# Diffusivity and capacity of a spherical hydride particle from galvanostatic charging

## Statement

**Premises.** A model electrode consists of equal spheres of an $\mathrm{AB_5}$ hydride with fixed radius $R$. Hydrogen enters through the surface with a constant inward flux $j>0$ (amount per area and time), one electron per atom, and no other reaction takes current. Inside, it diffuses with a constant diffusivity $D$. The concentration is initially uniform, $c_0$. Charging ends at time $t_c$, when the surface concentration $c_s$ reaches a fixed value $c_m>c_0$.

**Surface concentration.** With the positive roots $\lambda_1<\lambda_2<\dots$ of $\tan\lambda=\lambda$,

$$c_s-c_0=\frac{jR}{D}\left[\frac{3Dt}{R^2}+\frac15-2\sum_{n\ge1}\frac{e^{-\lambda_n^2Dt/R^2}}{\lambda_n^2}\right].\tag{1}$$

Once the exponentials have decayed, the surface leads the volume average $\bar c$ by

$$c_s-\bar c=\frac{jR}{5D}.\tag{2}$$

**Utilisation.** Let $t_d=R(c_m-c_0)/(3j)$ be the nominal full-charge time, at which the average would reach $c_m$. If the exponentials have decayed by $t_c$, the fraction of the capacity filled is

$$u=\frac{t_c}{t_d}=1-\frac{R^2}{15Dt_d}.\tag{3}$$

**Linear law for the inversion.** Let $i$ be the current and $q=it_c$ the charge accepted, both per mass of host alloy, and let $Q=it_d$ be the full capacity between $c_0$ and $c_m$. Then

$$q=Q-s\,i,\qquad s=\frac{R^2}{15D}.\tag{4}$$

A straight line through charges measured at several currents therefore gives $Q$ as its intercept and $D$ from its slope $-s$, which has the dimension of time.

**Estimates and their errors.** For $n$ runs with currents $i_k$ and charges $q_k$, put $\bar\imath=\sum i_k/n$, $\bar q=\sum q_k/n$ and $S=\sum(i_k-\bar\imath)^2$. The least-squares estimates are

$$s=-\frac{\sum(i_k-\bar\imath)\,q_k}{S},\qquad Q=\bar q+s\,\bar\imath,\qquad D=\frac{R^2}{15s}.\tag{5}$$

If the charges have independent errors of zero mean and standard deviation $\sigma$, and the currents have none, then

$$\sigma_s^2=\frac{\sigma^2}{S},\qquad \sigma_Q^2=\sigma^2\left(\frac1n+\frac{\bar\imath^2}{S}\right),\qquad \operatorname{cov}(Q,s)=\frac{\bar\imath\,\sigma^2}{S}.\tag{6}$$

With an independent standard uncertainty $\sigma_R$ of the radius, to first order in the errors,

$$\left(\frac{\sigma_D}{D}\right)^2=\left(\frac{2\sigma_R}{R}\right)^2+\left(\frac{\sigma_s}{s}\right)^2.\tag{7}$$

## The inverse problem

The following readings were made for this exercise and rounded to whole C/g. The particle radius is 15 µm with a standard uncertainty of 0.5 µm. Each run starts from the same $c_0$ and ends at the same $c_m$. The standard uncertainty of each charge, rounding included, is 4 C/g.

| Run | Current $i$ (A/kg) | Charge accepted $q$ (C/g) |
|---|---:|---:|
| 1 | 20 | 1072 |
| 2 | 40 | 1033 |
| 3 | 60 | 1005 |
| 4 | 80 | 965 |
| 5 | 100 | 934 |

**Find** the capacity $Q$, the diffusivity $D$, their standard uncertainties, and the current at which the particle accepts 9/10 of its capacity.

## Solution

**Slope and capacity.** The mean current is 60.0 A/kg and the mean charge 1001.8 C/g. Equations (5) and (6) give

- $s$ = 1720 s, with standard uncertainty 63 s;
- $Q$ = 1105.0 C/g, with standard uncertainty 4.2 C/g.

**Diffusivity.** From $D=R^2/(15s)$,

- $D$ = 8.72 × 10⁻¹⁵ m²/s, with standard uncertainty 6.6 × 10⁻¹⁶ m²/s.

The relative uncertainty of $D$ is 7.6 %. The radius contributes 6.7 % and the slope 3.7 %, added in quadrature. The radius is the larger source.

**Agreement with the line.** The residuals $q_k-(Q-si_k)$ are, in order of the runs, 1.4, -3.2, 3.2, -2.4 and 1.0 C/g. The sum of their squares divided by $\sigma^2$ is 1.82. Its expectation for two fitted parameters is $n-2=3$, so the scatter does not exceed what the stated uncertainty leads one to expect.

**Current for a chosen utilisation.** Since $u=1-si/Q$, the current for utilisation $u$ is

$$i_u=(1-u)\frac{Q}{s}.\tag{8}$$

For $u=9/10$ it is 64.2 A/kg, with standard uncertainty 2.1 A/kg. The corresponding nominal charging time is $10s$ = 1.72 × 10⁴ s. The radius does not occur in (8), so its uncertainty does not enter this prediction.

The charge accepted $q$ is plotted against the current $i$ for the five runs, all with particle radius 15 µm and the same $c_0$ and $c_m$, together with the least-squares line $Q-si$. The readings lie close to the line, which starts from $Q$ at zero current and falls to $9Q/10$ at 64.2 A/kg.

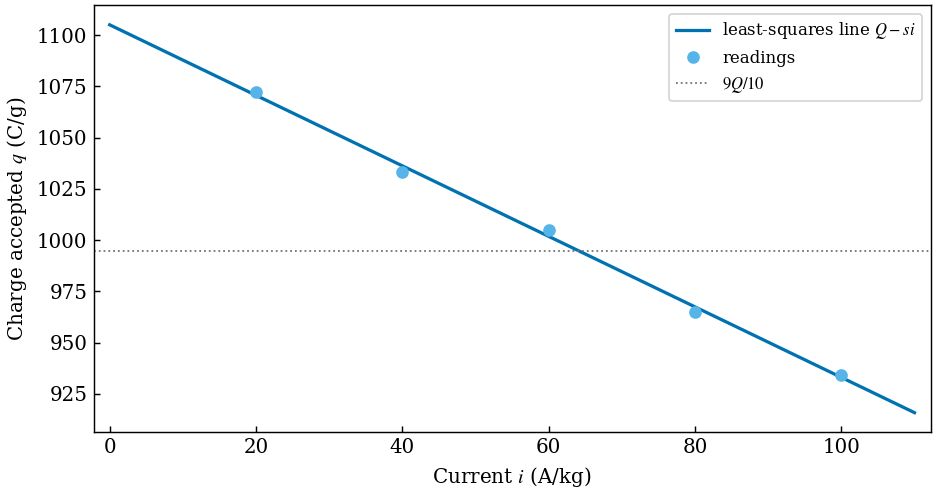

**Has the transient decayed?** The linear law drops a positive term from $q$. Its upper bound, derived in (13) below, is largest for run 5, where the inferred values give 0.12 C/g. This is less than a tenth of $\sigma$. The resulting shift of $s$ is at most 1.7 s, less than a tenth of $\sigma_s$.

## Proofs

### Surface concentration

Set $x=r/R$, $\tau=Dt/R^2$ and $c-c_0=(jR/D)\,\theta(x,\tau)$. Fick's second law and the conditions become

$$\frac{\partial\theta}{\partial\tau}=\frac1{x^2}\frac{\partial}{\partial x}\left(x^2\frac{\partial\theta}{\partial x}\right),\qquad \left.\frac{\partial\theta}{\partial x}\right|_{x=1}=1,\qquad \theta(x,0)=0,$$

with $\theta$ regular at the centre. The function

$$\theta_p=3\tau+\frac{x^2}{2}-\frac3{10}\tag{9}$$

satisfies the differential equation and the surface condition. Its volume average, taken with weight $3x^2$, is $3\tau$.

The remainder $w=\theta-\theta_p$ obeys the same equation with zero surface gradient and starts from $w(x,0)=3/10-x^2/2$. Separation of variables gives the modes

$$e^{-\lambda^2\tau}\,\frac{\sin\lambda x}{x}.$$

The zero-gradient condition at $x=1$ reads $\lambda\cos\lambda=\sin\lambda$, that is, $\tan\lambda=\lambda$. There is also a constant mode, but its coefficient vanishes because $w(x,0)$ has zero volume average. These modes form a complete orthogonal set with weight $x^2$, by the Sturm–Liouville theorem.

The amplitude $A_n$ follows by projection. With $\sin\lambda_n=\lambda_n\cos\lambda_n$,

$$\int_0^1\sin^2\lambda_nx\,dx=\frac{\sin^2\lambda_n}{2},\qquad \int_0^1x^3\sin\lambda_nx\,dx=\frac{2\sin\lambda_n}{\lambda_n^2}.$$

The constant part $3/10$ is orthogonal to each of these modes, so

$$A_n=\frac{-\frac12\cdot 2\sin\lambda_n/\lambda_n^2}{\frac12\sin^2\lambda_n}=-\frac{2}{\lambda_n^2\sin\lambda_n}.\tag{10}$$

At $x=1$ the mode contributes $A_n\sin\lambda_n=-2/\lambda_n^2$, while $\theta_p=3\tau+1/5$. Their sum is (1). The average of $\theta$ is $3\tau$, and subtracting it after the exponentials have decayed leaves (2).

### Utilisation and the linear law

The bracket in (1) has the $\tau$-derivative $3+2\sum e^{-\lambda_n^2\tau}>0$. The surface concentration thus rises steadily and reaches $c_m$ once. Setting $c_s=c_m$ in (1) and dividing by $c_m-c_0=3jt_d/R$ gives

$$\frac{t_c}{t_d}=1-\frac{R^2}{15Dt_d}(1-\varepsilon),\qquad \varepsilon=10\sum_{n\ge1}\frac{e^{-\lambda_n^2\tau_c}}{\lambda_n^2},\qquad \tau_c=\frac{Dt_c}{R^2}.\tag{11}$$

With $\varepsilon$ dropped this is (3).

For host density $\rho$, a sphere has surface-to-mass ratio $3/(\rho R)$. The specific current is therefore $i=3Fj/(\rho R)$, with $F$ the Faraday constant, and $Q=it_d=F(c_m-c_0)/\rho$ is the same for all runs. Multiplying (11) by $Q$ yields

$$q=Q-si(1-\varepsilon),\tag{12}$$

and (4) follows when $\varepsilon$ is dropped.

### Bound on the dropped term

The function $g(z)=3(\sin z-z\cos z)/z^3$ is entire, even and of order one, with $g(0)=1$. Its zeros are $\pm\lambda_n$. They are real because the radial diffusion operator with zero surface gradient is self-adjoint with non-negative eigenvalues $\lambda^2$. They are simple because the derivative of $\sin z-z\cos z$ is $z\sin z$, which is nonzero there. Hadamard's theorem then gives $g(z)=\prod(1-z^2/\lambda_n^2)$. Comparing the $z^2$ coefficient with the Taylor series $g=1-z^2/10+\dots$ yields $\sum1/\lambda_n^2=1/10$.

Replacing each exponential in $\varepsilon$ by the slowest one gives $0<\varepsilon\le e^{-\lambda_1^2\tau_c}$, where $\lambda_1$ = 4.493. Furthermore $\tau_c=q/(15si)$, and (12) shows $q\ge Q-si$. Hence the dropped term obeys

$$0<si\,\varepsilon\le si\exp\left[-\frac{\lambda_1^2(Q-si)}{15si}\right].\tag{13}$$

The right side increases with $i$, so the highest current sets the common bound $B$ for all runs.

If terms $b_k$ between 0 and $B$ are left out of the model, (5) shifts $s$ by $-\sum(i_k-\bar\imath)b_k/S$. The positive and the negative deviations $i_k-\bar\imath$ have sums $P$ and $-P$, so the magnitude of the shift is at most $BP/S$.

### Propagation of the errors

Minimising $\sum(q_k-Q+si_k)^2$ with respect to $Q$ and $s$ gives (5). Let the charge errors be $e_k$ with mean $\bar e$ over the runs. Since (5) is linear in the charges,

$$\delta s=-\frac{\sum(i_k-\bar\imath)e_k}{S},\qquad \delta Q=\bar e+\bar\imath\,\delta s.$$

Independence gives $\sigma_s^2=\sigma^2/S$. The covariance of $\bar e$ and $\delta s$ is proportional to $\sum(i_k-\bar\imath)=0$, so the remaining parts of (6) follow.

Taking the differential of $\ln D=2\ln R-\ln s-\ln15$ gives $\delta D/D=2\,\delta R/R-\delta s/s$, and its variance is (7). Equation (8) similarly gives

$$\left(\frac{\sigma_{i_u}}{i_u}\right)^2=\frac{\sigma_Q^2}{Q^2}+\frac{\sigma_s^2}{s^2}-\frac{2\operatorname{cov}(Q,s)}{Qs}.\tag{14}$$

The covariance is positive and lowers the uncertainty of $i_u$.

Three further consequences follow.

- **Repeated runs.** Averaging $m$ independent repeats at each current replaces $\sigma$ by $\sigma/\sqrt m$. The slope term in (7) then tends to zero as $m$ grows, while $2\sigma_R/R$ remains.
- **Common charge offset.** Adding the same amount to every $q_k$ moves $Q$ by that amount and leaves $s$ and $D$ unchanged.
- **Common current scale.** If every current is read too high by a factor $1+\gamma$, the charges $it_c$ carry the same factor. By (5), $Q$ is multiplied by $1+\gamma$, while $s$ and $D$ are unchanged.